# Does gas dissolved in the sealing oil change the dead-volume limit of a vane pump?

## Question

I am planning the roughing line of a wafer load lock with an oil-sealed vane pump. For the limit set by the dead volume I use

$$S=fV_1\left(1-\frac{p_\mathrm u}{p}\right),\qquad p_\mathrm u=p_\mathrm e\frac{V_\mathrm d}{V_1}.$$

Here $S$ is the pumping speed at inlet pressure $p$, and $f$ is the number of cycles per second. $V_1$ is the gas volume of the working chamber when the intake closes. $V_\mathrm d$ is the gas volume left at the end of exhaust, at pressure $p_\mathrm e$.

My design data, for one working chamber, are:

- chamber volume at intake closure, oil included: $V_\mathrm g=$ 100 cm³
- dead space at the end of exhaust, oil included: $V_0=$ 0.2 cm³
- share of the dead space filled with oil: $\phi=$ 0.95
- exhaust pressure: $p_\mathrm e=$ 100 kPa
- cycle frequency: $f=$ 25 s⁻¹

I subtract the oil from both volumes and get $p_\mathrm u=$ 10.0 Pa. The load lock has to reach 12 Pa, so the pump seems to suffice. But the oil sits in gas at $p_\mathrm e$ during exhaust and then faces the inlet. Does the formula assume that this oil takes up no gas? If so, what is the first correction, and does it matter here?

## Answer

Yes, it treats the oil as an inert filler. Dissolved gas adds an effective volume $\Lambda$ to both $V_1$ and $V_\mathrm d$. This addition is small beside $V_1$, but $V_\mathrm d$ is what the oil has left of the dead space, and beside that it is not small. With the oil parameters assumed below, your limit moves from 10.0 Pa to 15.8 Pa, which is above your target.

### Where the assumption enters

Keep the other premises: one ideal gas, one temperature throughout, no leaks, no oil vapour, and a fixed inlet pressure $p$. Measure an amount of gas $n$ by $G=nRT$, which for free gas equals pressure times volume.

Now compare the chamber at two moments.

1. At the end of exhaust it holds free gas $p_\mathrm eV_\mathrm d$.
2. When the intake closes it holds free gas $pV_1$.

Between these moments gas enters from the inlet. If free gas is all there is, the net intake per cycle is

$$\frac{Q}{f}=pV_1-p_\mathrm eV_\mathrm d ,$$

and $S=Q/p$ gives your formula.

The oil, of volume $V_\mathrm o=\phi V_0$, is a second store. Let $L$ be its Ostwald coefficient, the ratio of the gas concentration in the oil to that in the gas at equilibrium. Take $L$ as independent of pressure, which is Henry's law. Oil in equilibrium with gas at pressure $x$ then holds

$$G_\mathrm o=LV_\mathrm o\,x .$$

For oil out of equilibrium, let this relation define $x$, the pressure with which its content would be in equilibrium. Write $x_\mathrm e$ for its value at the end of exhaust and $x_\mathrm i$ for its value when the intake closes. The balance becomes

$$\frac{Q}{f}=pV_1-p_\mathrm eV_\mathrm d-LV_\mathrm o\,(x_\mathrm e-x_\mathrm i).$$

The last term is what your formula leaves out. It contains the change of the content and not the content itself: gas that stays dissolved through the whole cycle costs no pumping speed. The term vanishes if there is no oil, if the oil dissolves no gas, or if its content does not change between the two moments.

### How much gas the oil carries back

Suppose the same oil stays in the chamber and exchanges gas in two stages: during exhaust, under gas at $p_\mathrm e$, and during intake, under gas at $p$. Exchange in the rest of the cycle is left out of the model.

Let the exhaust stage close a fraction $a$ of the gap between $x$ and $p_\mathrm e$, and let the intake stage close a fraction $b$ of the gap between $x$ and $p$. In a repeating cycle,

$$x_\mathrm e-x_\mathrm i=a\,(p_\mathrm e-x_\mathrm i),\qquad x_\mathrm e-x_\mathrm i=b\,(x_\mathrm e-p).$$

Call the common left side $D$. Then $p_\mathrm e-x_\mathrm i=D/a$ and $x_\mathrm e-p=D/b$. Adding these two gives

$$p_\mathrm e-p+D=D\left(\frac1a+\frac1b\right),$$

so that

$$x_\mathrm e-x_\mathrm i=\eta\,(p_\mathrm e-p),\qquad \frac1\eta=\frac1a+\frac1b-1 .$$

The factor $\eta$ is the share of the full equilibrium swing that the oil completes. It is 1 if both stages reach equilibrium, and it tends to 0 if either stage exchanges nothing.

The repeating cycle is reached from any start. A deviation of $x_\mathrm e$ is multiplied by $(1-b)$ in the next intake and by $(1-a)$ in the next exhaust, hence by $(1-a)(1-b)$ per cycle.

### The corrected speed and limit

Define the effective volume of the oil,

$$\Lambda=\eta LV_\mathrm o .$$

The balance is now

$$\frac{Q}{f}=p\,(V_1+\Lambda)-p_\mathrm e\,(V_\mathrm d+\Lambda),$$

and division by $p$ restores the old form with new volumes:

$$\boxed{S^\ast=f(V_1+\Lambda)\left(1-\frac{p_\mathrm u^\ast}{p}\right),\qquad p_\mathrm u^\ast=p_\mathrm e\,\frac{V_\mathrm d+\Lambda}{V_1+\Lambda}}$$

This holds for $p\ge p_\mathrm u^\ast$. Since $V_1>V_\mathrm d$, the new limit lies above the old one, so in this range the compressed free gas does reach $p_\mathrm e$.

The change in speed is

$$S^\ast-S=-f\Lambda\left(\frac{p_\mathrm e}{p}-1\right).$$

It is linear in $\Lambda$, so for the speed the first correction is the whole correction of this model. It vanishes at $p=p_\mathrm e$, where the oil sees the same pressure in both stages.

For the ultimate pressure, the difference between the two limits is

$$p_\mathrm u^\ast-p_\mathrm u=p_\mathrm e\,\frac{\Lambda\,(V_1-V_\mathrm d)}{V_1(V_1+\Lambda)} ,$$

and its first-order part is

$$\delta p_\mathrm u=p_\mathrm e\,\frac{\Lambda}{V_1}\left(1-\frac{V_\mathrm d}{V_1}\right).$$

The first-order part exceeds the full difference by the factor $1+\Lambda/V_1$. Relative to the old limit it is

$$\frac{\delta p_\mathrm u}{p_\mathrm u}=\Lambda\left(\frac1{V_\mathrm d}-\frac1{V_1}\right),\qquad \frac{\Lambda}{V_\mathrm d}=\eta L\,\frac{\phi}{1-\phi}.$$

Two different ratios are at work. The accuracy of the first-order step depends on $\Lambda/V_1$. The importance of the correction depends mainly on $\Lambda/V_\mathrm d$, which grows without bound as the oil fills the dead space. A correction can therefore be well described by its first order and still be comparable with the result it corrects.

### The role of time

To get $a$ and $b$, take the oil as well mixed, with a rate constant $k$ that is the same for uptake and release:

$$\frac{dx}{dt}=k\,(P-x),$$

where $P$ is the gas pressure above it. If the stages last $\tau_\mathrm e$ and $\tau_\mathrm i$, then

$$a=1-e^{-k\tau_\mathrm e},\qquad b=1-e^{-k\tau_\mathrm i}.$$

Because $1/(1-e^{-y})=\tfrac12\left[1+\coth(y/2)\right]$, the result for $\eta$ becomes

$$\frac1\eta=\frac12\left[\coth\frac{k\tau_\mathrm e}{2}+\coth\frac{k\tau_\mathrm i}{2}\right].$$

So $\eta$ is the harmonic mean of $\tanh(k\tau_\mathrm e/2)$ and $\tanh(k\tau_\mathrm i/2)$. The smaller of two positive numbers is at least half their harmonic mean, so a short exhaust stage limits the effect even if the intake stage is long.

### Size in your pump

You gave no data for the oil, so what follows is a model oil and a model gas. The assumed parameters are:

- Ostwald coefficient $L=$ 0.1
- exchange rate constant $k=$ 100 s⁻¹
- exhaust stage lasting a fraction $w_\mathrm e=$ 0.1 of the cycle
- intake stage lasting a fraction $w_\mathrm i=$ 0.4 of the cycle

With $\tau_\mathrm e=w_\mathrm e/f$ and $\tau_\mathrm i=w_\mathrm i/f$, the steps are:

| Quantity | Value |
|---|---|
| $V_1=V_\mathrm g-\phi V_0$ | 99.81 cm³ |
| $V_\mathrm d=(1-\phi)V_0$ | 0.0100 cm³ |
| $a$ | 0.330 |
| $b$ | 0.798 |
| $\eta$ | 0.304 |
| $\Lambda$ | 0.00578 cm³ |
| $\Lambda/V_1$ | 5.79 × 10⁻⁵ |
| $\Lambda/V_\mathrm d$ | 0.578 |
| $p_\mathrm u$, inert oil | 10.0 Pa |
| $\delta p_\mathrm u$, first order | 5.79 Pa |
| $p_\mathrm u^\ast$ | 15.8 Pa |

The correction is more than half of the value it corrects. Your target of 12 Pa lies between the two limits: the inert formula says that the pump reaches it, and the corrected one says that it does not.

The speed suffers before the limit is reached. At an inlet pressure of 50 Pa the inert formula gives 2000 cm³/s. The correction is −289 cm³/s, which leaves 1710 cm³/s.

The assumed $k$ matters, so here is the bound that does not need it. For $\eta=1$, with the same $L$, the limit is 29.0 Pa. For $\eta=0$ it is your 10.0 Pa. Every choice of $k$ and of the stage times puts the model between these two values.

How fast must the oil exchange gas before your pump misses its target? The plot shows $p_\mathrm u^\ast$ against $k$ for your chamber, exhaust pressure and frequency, with $L=$ 0.1, $w_\mathrm e=$ 0.1 and $w_\mathrm i=$ 0.4 held fixed. The limit rises from the inert value towards the bound for $\eta=1$ and crosses the target near $k=$ 33 s⁻¹, below the assumed 100 s⁻¹.

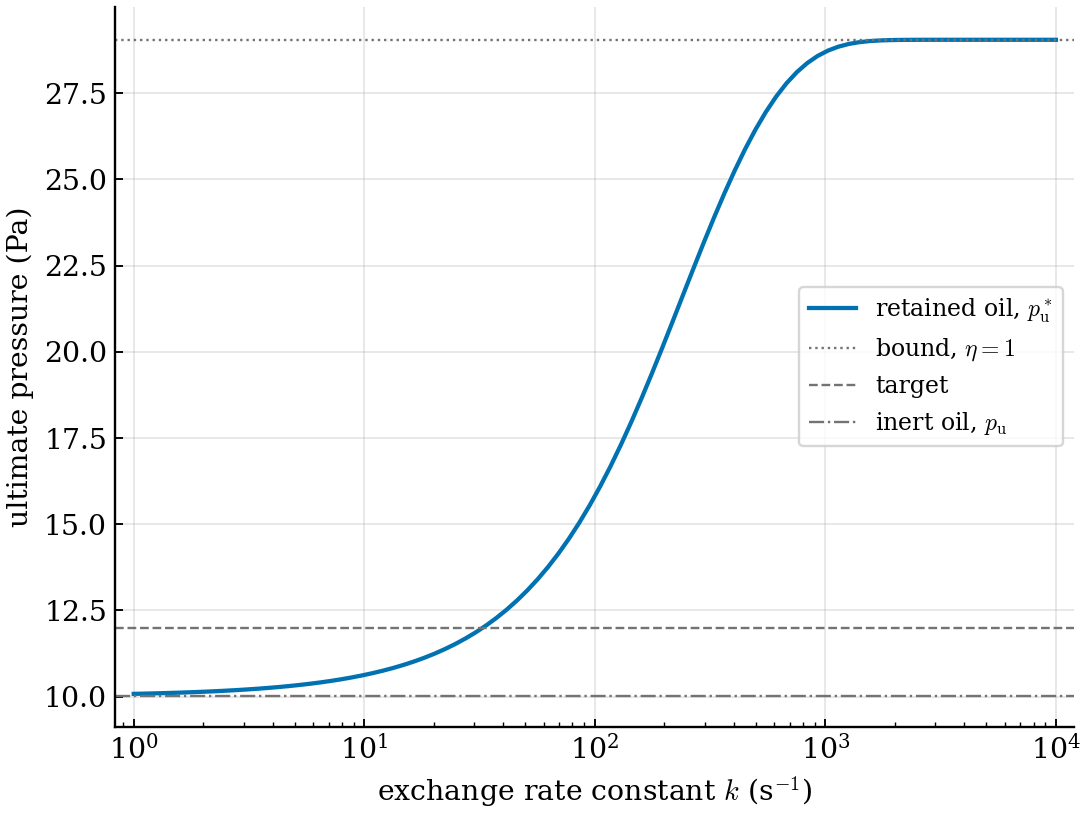

### What if the oil is replaced in every cycle?

Suppose instead that the oil in the dead space leaves with each exhaust, and that an equal volume from a reservoir saturated at $p_\mathrm e$ takes its place. Each intake then starts with $x_\mathrm e=p_\mathrm e$. The intake stage closes the fraction $b$ of the gap, so

$$x_\mathrm e-x_\mathrm i=b\,(p_\mathrm e-p).$$

This is the earlier result with $a=1$, hence $\eta=b$. The short exhaust stage no longer protects you, because the oil was saturated elsewhere. With the same assumed $L$ and $k$ the limit becomes 25.2 Pa.

### Is it still worth filling the dead space with oil?

Put $V_1=V_\mathrm g-\phi V_0$ and $V_\mathrm d=(1-\phi)V_0$ into the corrected limit:

$$p_\mathrm u^\ast=p_\mathrm e\,\frac{V_0\,(1-u)}{V_\mathrm g-uV_0},\qquad u=\phi\,(1-\eta L).$$

The oil thus acts as an inert filler whose volume is reduced by the factor $1-\eta L$. Differentiation gives

$$\frac{dp_\mathrm u^\ast}{du}=-p_\mathrm e\,\frac{V_0\,(V_\mathrm g-V_0)}{(V_\mathrm g-uV_0)^2}<0 .$$

At fixed $\eta$, more oil lowers the limit as long as $\eta L<1$. What it cannot do, for $\eta L>0$, is bring the limit to zero. For the retained oil above, with $\eta$ held at its value in the table:

| Oil share $\phi$ | $p_\mathrm u$, inert oil (Pa) | $p_\mathrm u^\ast$ (Pa) |
|---|---|---|
| 0 | 200 | 200 |
| 1/2 | 100 | 103 |
| 0.95 | 10.0 | 15.8 |
| 1 | 0 | 6.10 |

The last row shows the failure of the inert premise most plainly. With no free gas left in the dead space, the old formula promises a perfect vacuum, while the dissolved gas still sets a finite limit.

### How to tell the two contributions apart

Changing the exhaust pressure does not separate them. In this model $\Lambda$ does not depend on $p_\mathrm e$, so both $p_\mathrm u$ and $p_\mathrm u^\ast$ are proportional to it.

Changing the frequency does. The inert limit contains no $f$. With retained oil and fixed $w_\mathrm e$ and $w_\mathrm i$, slower cycles lengthen both stages, raise $\eta$ and raise $p_\mathrm u^\ast$. At half your frequency the model gives 20.3 Pa instead of 15.8 Pa.

In the opposite limit, $k\tau_\mathrm e\ll1$ and $k\tau_\mathrm i\ll1$, the hyperbolic functions reduce to

$$f\eta\;\to\;k\,\frac{w_\mathrm ew_\mathrm i}{w_\mathrm e+w_\mathrm i}.$$

The throughput carried back by the oil, $f\Lambda(p_\mathrm e-p)$, then no longer depends on $f$. The oil acts like a constant leak at given pressures, and its contribution to the ultimate pressure falls as $1/f$ to first order in $\Lambda$.

### What your target requires

Set $p_\mathrm u^\ast$ equal to the target $p_\mathrm t$ and solve for the effective oil volume:

$$\Lambda_\mathrm t=\frac{p_\mathrm tV_1-p_\mathrm eV_\mathrm d}{p_\mathrm e-p_\mathrm t}.$$

With the assumed exchange kinetics and retained oil, this corresponds to an Ostwald coefficient of 0.0342, compared with the assumed 0.1. Alternatively, keep the oil and lower the exhaust pressure, for instance with a second stage behind the first. The limit equals the target at

$$p_\mathrm e=p_\mathrm t\,\frac{V_1+\Lambda}{V_\mathrm d+\Lambda},$$

which is 75.9 kPa here. Since $S^\ast$ vanishes at $p=p_\mathrm u^\ast$, both values are thresholds: a working design needs a smaller $L$ or a lower $p_\mathrm e$ than these.

For your planning sheet, then, replace $V_\mathrm d$ by $V_\mathrm d+\eta L V_\mathrm o$ and $V_1$ by $V_1+\eta L V_\mathrm o$. The two quantities to obtain for your oil and gas are $L$ and $\eta$; setting $\eta=1$ gives the upper bound on the limit for a given $L$.